The Hylleraas functional and conjugate-gradient convergence for a polarizability

Conventions

A static, uniform electric field F changes the energy of a molecule to E(F) = E(0) + E′(0)F − ½αF² + …. The coefficient α is the polarizability along the field, and αF is the component of the induced dipole moment along the field, to first order. We use atomic units: energies are in hartree (27.21 eV) and lengths in bohr (0.0529 nm).

The nuclei are fixed, and the basis is finite and independent of the field. The molecule has closed shells, so each occupied orbital holds two electrons. All orbitals φ are real and orthonormal. The labels i, j denote occupied orbitals, a, b empty ones, and k, l, s, t any orbital. The zero-field orbitals solve the Hartree–Fock equations with energies ε_k, and every gap ε_a − ε_i is taken to be positive. The Coulomb energy between the charge distributions φ_kφ_l and φ_sφ_t is written (kl|st).

Let ξ be the coordinate along the field. An electron has charge −1, so its potential energy in the field is +Fξ. A response vector has one entry for each occupied–empty pair ai, and the dot product sums over these pairs. The vector μ has the entries μ_ai = ⟨a|ξ|i⟩, and D is the diagonal matrix of the gaps ε_a − ε_i.

Problem 1. The energy of a trial response

Let P be the projector onto the occupied orbitals and h the zero-field one-electron matrix. The electronic Hartree–Fock energy is

E = 2 tr[(h + Fξ)P] + tr(P G[P]),
G[P]_kl = Σ_st P_st [2(kl|st) − (ks|lt)].

At zero field P = P₀, and the Fock matrix f = h + G[P₀] is diagonal with entries ε_k. Replace each occupied orbital by φ_i + F Σ_a U_ai φ_a, with arbitrary real amplitudes U_ai. Find the energy to second order in F and the polarizability that it implies.

Solution. Collect the trial orbitals as the columns of a matrix C. The projector onto them is P = C(CᵀC)⁻¹Cᵀ, where the inverse restores orthonormality. To second order the change Δ = P − P₀ has the blocks

Δ_ai = Δ_ia = F U_ai,
Δ_ij = −F² Σ_a U_ai U_aj,
Δ_ab = F² Σ_i U_ai U_bi.

The map G is linear, and tr(P₀G[Δ]) = tr(ΔG[P₀]). Therefore

E = E(0) + 2F tr(ξP₀) + 2F tr(ξΔ) + 2 tr(fΔ) + tr(ΔG[Δ]).

The first two terms do not depend on U. To second order the last three are

2F tr(ξΔ) = 4F² μ·U,
2 tr(fΔ) = 2F² U·DU,
tr(ΔG[Δ]) = 2F² Σ U_ai [4(ai|bj) − (ab|ij) − (aj|bi)] U_bj.

In the last line each Δ contributes once as an ai block and once as an ia block. This gives four equal Coulomb terms and two copies of each exchange term. We collect the coefficients in the symmetric matrix M = A + B, where

A_ai,bj = D_ai,bj + 2(ai|bj) − (ab|ij),
B_ai,bj = 2(ai|bj) − (aj|bi),

so that

M_ai,bj = D_ai,bj + 4(ai|bj) − (ab|ij) − (aj|bi).   (1)

The second-order energy is then

E₂ = 2F² (2μ·U + U·MU).   (2)

The energy of the fixed nuclei in the field is linear in F and adds nothing to E₂. Writing E₂ = −½α[U]F² defines the Hylleraas functional

α[U] = −4(2μ·U + U·MU).   (3)

Equation (3) also holds in Kohn–Sham theory when the exchange–correlation energy is a functional of the density with second derivative f_xc. The first-order density change is 4F Σ U_ai φ_aφ_i, and its interaction with itself contributes 8F² Σ U_ai [(ai|bj) + (ai|f_xc|bj)] U_bj. Here (ai|f_xc|bj) is the integral with f_xc in place of the Coulomb kernel. The two exchange integrals in (1) are thus replaced by +4(ai|f_xc|bj), and D holds the Kohn–Sham gaps.

Problem 2. A lower bound with a quadratic error

Assume from here on that M is positive definite: v·Mv > 0 for every nonzero v. By (2) with μ set to zero, this says that every small real mixing of occupied and empty orbitals raises the zero-field energy at second order. Find α, and express α − α[U] through the residual r = MU + μ.

Solution. The orbitals relax so as to minimize the energy. The gradient of (2) with respect to U is 4F²(MU + μ), so the minimizing amplitudes Ū solve the coupled-perturbed equations

MŪ = −μ.   (4)

Insertion in (3) gives

α = α[Ū] = −4μ·Ū = 4μ·M⁻¹μ.   (5)

Now write U = Ū + e, where e is the amplitude error. Because M is symmetric,

α[Ū + e] = α − 8e·(MŪ + μ) − 4e·Me.

The middle term vanishes by (4). The residual is r = Me, so e = M⁻¹r and

α − α[U] = 4e·Me = 4r·M⁻¹r ≥ 0.   (6)

Every trial vector therefore gives a lower bound on α, with equality at U = Ū. The bounded quantity is the converged polarizability (5) of the same theory in the same basis.

The linear expression in (5), evaluated with a trial vector, has the error −4μ·U − α = −4μ·e. This is of first order and can have either sign. The two estimates are related by

α[U] = −4μ·U − 4U·r,   (7)

so one extra dot product with the residual removes the first-order error. For U = (1 + η)Ū the linear expression gives (1 + η)α, and the functional gives (1 − η²)α. An amplitude error of 10 percent of this form thus costs 1 percent in α[U].

The premise on M is needed. Along an eigenvector of M with a negative eigenvalue, (3) grows without limit and cannot be a lower bound.

Problem 3. Scaling by the orbital gaps

Equation (6) contains M⁻¹, and applying M⁻¹ is the task of solving (4). Bracket the error using the diagonal matrix D⁻¹ and the extreme eigenvalues of

S = D^(−1/2) M D^(−1/2).

Solution. The gaps are positive, so S is symmetric and positive definite. Call its smallest and largest eigenvalues λ_min and λ_max. Their ratio κ = λ_max/λ_min is the condition number.

Define the preconditioned residual z = D⁻¹r, in which each entry of r is divided by its orbital gap. With y = D^(−1/2)r we have r·M⁻¹r = y·S⁻¹y and y·y = r·z. The eigenvalues of S⁻¹ lie between 1/λ_max and 1/λ_min, so (6) gives

4r·z/λ_max ≤ α − α[U] ≤ 4r·z/λ_min.   (8)

Thus α lies between α[U] and α[U] + 4r·z/λ_min. The upper limit stays valid if λ_min is replaced by any smaller positive number.

The effect of the scaling follows from S = 1 + D^(−1/2)(M − D)D^(−1/2). The orbital gaps have become the unit matrix, and each interaction term is divided by the geometric mean of two gaps. Without the interaction terms κ equals 1, however widely the gaps are spread.

Problem 4. What conjugate gradients maximize

Take μ ≠ 0. The preconditioned conjugate-gradient iteration starts from U₀ = 0, r₀ = μ, z₀ = D⁻¹μ and the search direction p₀ = −z₀. While rₙ ≠ 0 it repeats

σₙ = (rₙ·zₙ)/(pₙ·Mpₙ),
Uₙ₊₁ = Uₙ + σₙpₙ,
rₙ₊₁ = rₙ + σₙMpₙ,
zₙ₊₁ = D⁻¹rₙ₊₁,
βₙ = (rₙ₊₁·zₙ₊₁)/(rₙ·zₙ),
pₙ₊₁ = −zₙ₊₁ + βₙpₙ.   (9)

Each step takes one product of M with a vector. Let Kₙ be the Krylov space spanned by z₀, (D⁻¹M)z₀, …, (D⁻¹M)ⁿ⁻¹z₀, and let K₀ consist of the zero vector. Show that Uₙ maximizes α[U] over Kₙ.

Solution. We prove three statements by induction:

(i) p₀, …, pₙ span Kₙ₊₁;
(ii) rₙ is orthogonal to Kₙ;
(iii) Mpₙ is orthogonal to Kₙ.

All three hold for n = 0. Suppose that they hold up to n. By (ii) and (iii), rₙ₊₁ = rₙ + σₙMpₙ is orthogonal to Kₙ. The previous search direction lies in Kₙ, so pₙ·rₙ = −rₙ·zₙ, and the choice of σₙ makes pₙ·rₙ₊₁ = 0. This proves (ii) for n + 1.

For v in Kₙ, the vector D⁻¹Mv lies in Kₙ₊₁. Hence

v·Mpₙ₊₁ = −(D⁻¹Mv)·rₙ₊₁ + βₙ v·Mpₙ = 0.

For the remaining direction pₙ, use Mpₙ = (rₙ₊₁ − rₙ)/σₙ. Since zₙ lies in Kₙ₊₁, we have zₙ₊₁·rₙ = rₙ₊₁·zₙ = 0, and so

pₙ·Mpₙ₊₁ = (−rₙ₊₁·zₙ₊₁ + βₙ rₙ·zₙ)/σₙ = 0.

This proves (iii) for n + 1.

Finally, zₙ₊₁ = z₀ + D⁻¹MUₙ₊₁ lies in Kₙ₊₂, and so does pₙ₊₁. If rₙ₊₁ ≠ 0, then pₙ₊₁·rₙ₊₁ = −rₙ₊₁·zₙ₊₁ is nonzero. The new direction therefore lies outside Kₙ₊₁, which proves (i) for n + 1.

By (i), Uₙ lies in Kₙ. For any v in Kₙ, statement (ii) gives

α[Uₙ + v] = α[Uₙ] − 8rₙ·v − 4v·Mv = α[Uₙ] − 4v·Mv.

The last term is negative for v ≠ 0, so Uₙ is the maximizer.

Two consequences follow. First, the same expansion with v = σₙpₙ and pₙ·rₙ = −rₙ·zₙ gives the gain per step,

α[Uₙ₊₁] − α[Uₙ] = 4σₙ rₙ·zₙ > 0,   (10)

so the estimates rise toward α from below. Second, (ii) gives Uₙ·rₙ = 0. By (7), the linear expression −4μ·Uₙ then equals α[Uₙ]: for these iterates, started from zero, it already has the quadratic error (6).

Problem 5. The rate of convergence

Bound the relative error δₙ = (α − α[Uₙ])/α in terms of κ, and find a number of steps that guarantees δₙ ≤ τ for a tolerance τ between 0 and 1.

Solution. The starting error is e₀ = −Ū, so μ = Me₀ and z₀ = D⁻¹Me₀. The vectors U in Kₙ are therefore those whose error has the form

e = Π(D⁻¹M)e₀,

where Π is a polynomial of degree at most n with Π(0) = 1. Multiplying by D^(1/2) turns this into D^(1/2)e = Π(S)D^(1/2)e₀.

Let u_m be the component of D^(1/2)e₀ along the normalized eigenvector of S with eigenvalue λ_m. Equation (6) becomes

α − α[U] = 4 Σ_m λ_m u_m² Π(λ_m)².

For U = 0 we have Π = 1 and α[0] = 0, so α = 4 Σ_m λ_m u_m². The relative error is thus a weighted mean of the numbers Π(λ_m)². By Problem 4 the iteration makes this mean as small as any admissible polynomial can. Hence, for every such Π,

δₙ ≤ maximum of Π(λ)² for λ_min ≤ λ ≤ λ_max.

If κ = 1, the choice Π(λ) = 1 − λ/λ_min gives δ₁ = 0. For κ > 1 we use the Chebyshev polynomial Tₙ. It satisfies |Tₙ(x)| ≤ 1 for −1 ≤ x ≤ 1, and Tₙ((q + 1/q)/2) = (qⁿ + q⁻ⁿ)/2 for q > 0. Choose

Π(λ) = Tₙ(x)/Tₙ(x₀),
x = (λ_max + λ_min − 2λ)/(λ_max − λ_min),
x₀ = (κ + 1)/(κ − 1).

At λ = 0 we have x = x₀, so Π(0) = 1. Between λ_min and λ_max the variable x runs from 1 to −1, so δₙ ≤ 1/Tₙ(x₀)². Now define

q = (√κ − 1)/(√κ + 1).

Then (q + 1/q)/2 = x₀, and therefore Tₙ(x₀) = (1 + q²ⁿ)/(2qⁿ). The result is

0 ≤ δₙ ≤ 4q²ⁿ/(1 + q²ⁿ)² ≤ 4q²ⁿ.   (11)

By (6), the relative amplitude error in the norm √(e·Me) is √δₙ and is at most 2qⁿ. The bound on the polarizability is the square of the bound on the amplitudes.

The middle expression in (11) can be reached. For D = 1, M = diag(1, κ) and μ = (1, 1), we have α = 4(1 + 1/κ) and α[U₁] = 16/(1 + κ). This gives δ₁ = (κ − 1)²/(κ + 1)², which equals 4q²/(1 + q²)².

Solving 4q²ⁿ ≤ τ for n shows that the tolerance is met when

n ≥ ln(4/τ)/[2 ln(1/q)].   (12)

Since ln(1/q) = 2 artanh(1/√κ) ≥ 2/√κ, any n ≥ (√κ/4) ln(4/τ) is also sufficient. These step counts depend on κ and τ and contain no reference to the number of pairs. The proof holds for any positive diagonal matrix in place of D in (9) and in S, including the unit matrix.

Problem 6. A model of the process gas H₂O

All parameters of the following model are assumed, and all results below are the model's.

Oxygen sits at the origin. The hydrogen sites H1 and H2 lie at the distance d = 1.8 bohr from it, with a bond angle θ = 105°. The field points along the bond from O to H1, so the site coordinates are ξ_O = 0, ξ_H1 = d and ξ_H2 = d cos θ.

Eight valence electrons occupy a basis of six orthonormal functions, four on oxygen and one on each hydrogen. One oxygen function forms a doubly occupied orbital perpendicular to the molecular plane. It is held frozen, and its potential is part of h.

The other five functions form five orbitals, each even or odd under the mirror that exchanges the hydrogens. Orbital k has the coefficient √(w_k/2) on H1 and ±√(w_k/2) on H2, with the plus sign for even orbitals. The assumed energies and hydrogen weights are:

Orbital 1: occupied, even, ε = −1.3, w = 0.2
Orbital 2: occupied, odd, ε = −0.7, w = 0.4
Orbital 3: occupied, even, ε = −0.5, w = 0.1
Orbital 4: empty, even, ε = 0.2
Orbital 5: empty, odd, ε = 0.3

We define h = f − G[P₀], so that these orbitals are self-consistent by construction.

In the integrals, products of different basis functions are set to zero, and the square of a function acts as a unit charge on its site. Two unit charges on sites X and Y interact with the energy γ_XY. Its assumed values are 0.7 hartree on the same site, 0.45 hartree between O and H, and 0.3 hartree between the two hydrogens.

Construct μ and M, check that M is positive definite, and find κ and α.

Solution. Let c₁ and c₂ be the columns of the five orbital coefficients on H1 and H2. The hydrogen functions are orthonormal, so c₁·c₁ = 1 and c₁·c₂ = 0. The weights of each parity therefore add up to 1, which fixes w₄ = 0.70 and w₅ = 0.60.

Let N^X_kl be the charge that the product φ_kφ_l places on site X. The three site matrices add up to the unit matrix, so

N^H1 = c₁c₁ᵀ,   N^H2 = c₂c₂ᵀ,   N^O = 1 − N^H1 − N^H2.

The integrals of the model are

(kl|st) = Σ_XY γ_XY N^X_kl N^Y_st,
μ_ai = Σ_X ξ_X N^X_ai.

Three occupied and two empty orbitals give six pairs, so M is a 6 × 6 matrix. By (1), a diagonal element is the gap plus 3(ai|ai) − (aa|ii). For the pair 3→4 the gap is 0.70, (43|43) = 0.021 and (44|33) = 0.521, which gives 0.242 hartree.

Building all elements from (1) and solving (4) directly gives:

Pair | gap | diagonal of M | μ | Ū
1→4 | 1.50 | 1.109 | 0.250 | -0.132
2→4 | 0.90 | 0.559 | 0.599 | -0.994
3→4 | 0.70 | 0.242 | 0.176 | -0.521
1→5 | 1.60 | 1.136 | 0.392 | -0.257
2→5 | 1.00 | 0.694 | 0.327 | -0.365
3→5 | 0.80 | 0.293 | 0.278 | -0.762

The eigenvalues of M run from 0.215 to 1.17 hartree. They are positive, so the premise of Problem 2 holds, and the unscaled condition number is 5.45.

The eigenvalues of S run from λ_min = 0.299 to λ_max = 0.881. Scaling by the gaps thus lowers the condition number to κ = 2.94, for which q = 0.264.

Equation (5) gives α = 4.609754 atomic units. The corresponding polarizability volume, α times the cube of the bohr, is 0.683 Å³.

Problem 7. Converging the polarizability of the H₂O model

How many steps guarantee a relative error of at most τ = 0.001? Evaluate the uncoupled trial vector U = −D⁻¹μ, which solves (4) with M replaced by D. Then carry out four steps of (9) and compare them with (8) and (11).

Solution. With q = 0.264, the bound 4q²ⁿ shrinks by a factor of 14.4 per step. Equation (12) requires n ≥ 3.11, so 4 steps are sufficient. Without gap preconditioning q would be 0.400, and (12) would call for 5 steps.

For the uncoupled vector, the linear expression gives 4μ·D⁻¹μ = 3.139, which is 31.9 percent below α. The functional (3) gives 4.041 from the same amplitudes, which is 12.3 percent below α. The first conjugate-gradient step multiplies this vector by σ₀ = 1.40 and raises the estimate further.

The four steps give the following values, where the upper limit is α[Uₙ] + 4rₙ·zₙ/λ_min from (8):

n | α[Uₙ] | upper limit | δₙ | 4q²ⁿ
1 | 4.405028 | 4.749941 | 0.0444 | 0.278
2 | 4.583151 | 4.624799 | 0.00577 | 0.0193
3 | 4.608182 | 4.611284 | 3.41 × 10⁻⁴ | 0.00134
4 | 4.609693 | 4.609760 | 1.32 × 10⁻⁵ | 9.30 × 10⁻⁵

The estimates rise at every step, as (10) requires. In every row α lies between α[Uₙ] and the upper limit, and δₙ lies below 4q²ⁿ. After two steps the amplitudes are off by 7.60 percent in the norm √(e·Me), while the polarizability is off by the square of that fraction, 0.577 percent.

After four steps, and with λ_min from Problem 6, the polarizability of the H₂O model along an O–H bond is enclosed between 4.609693 and 4.609760 atomic units. The lower value has the relative error 1.32 × 10⁻⁵, which is below both the guaranteed 9.30 × 10⁻⁵ and the requested tolerance.

The error δₙ falls roughly geometrically and is already below τ = 0.001 after three steps, one step before the bound 4q²ⁿ guarantees it. The figure shows both against n on a logarithmic scale for the H₂O model with κ = 2.94, together with the two limits of (8) divided by α. These limits differ by the factor κ and enclose δₙ at every step, and the upper one lies closer to it than 4q²ⁿ does.

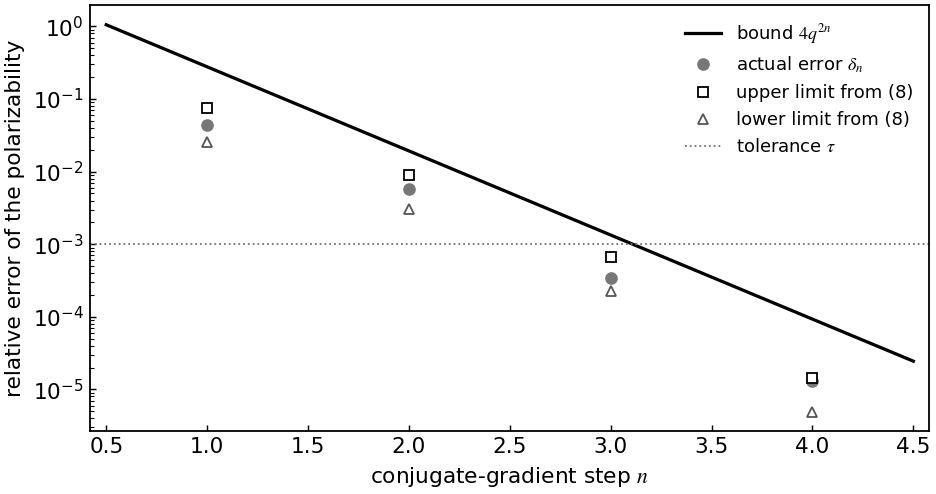

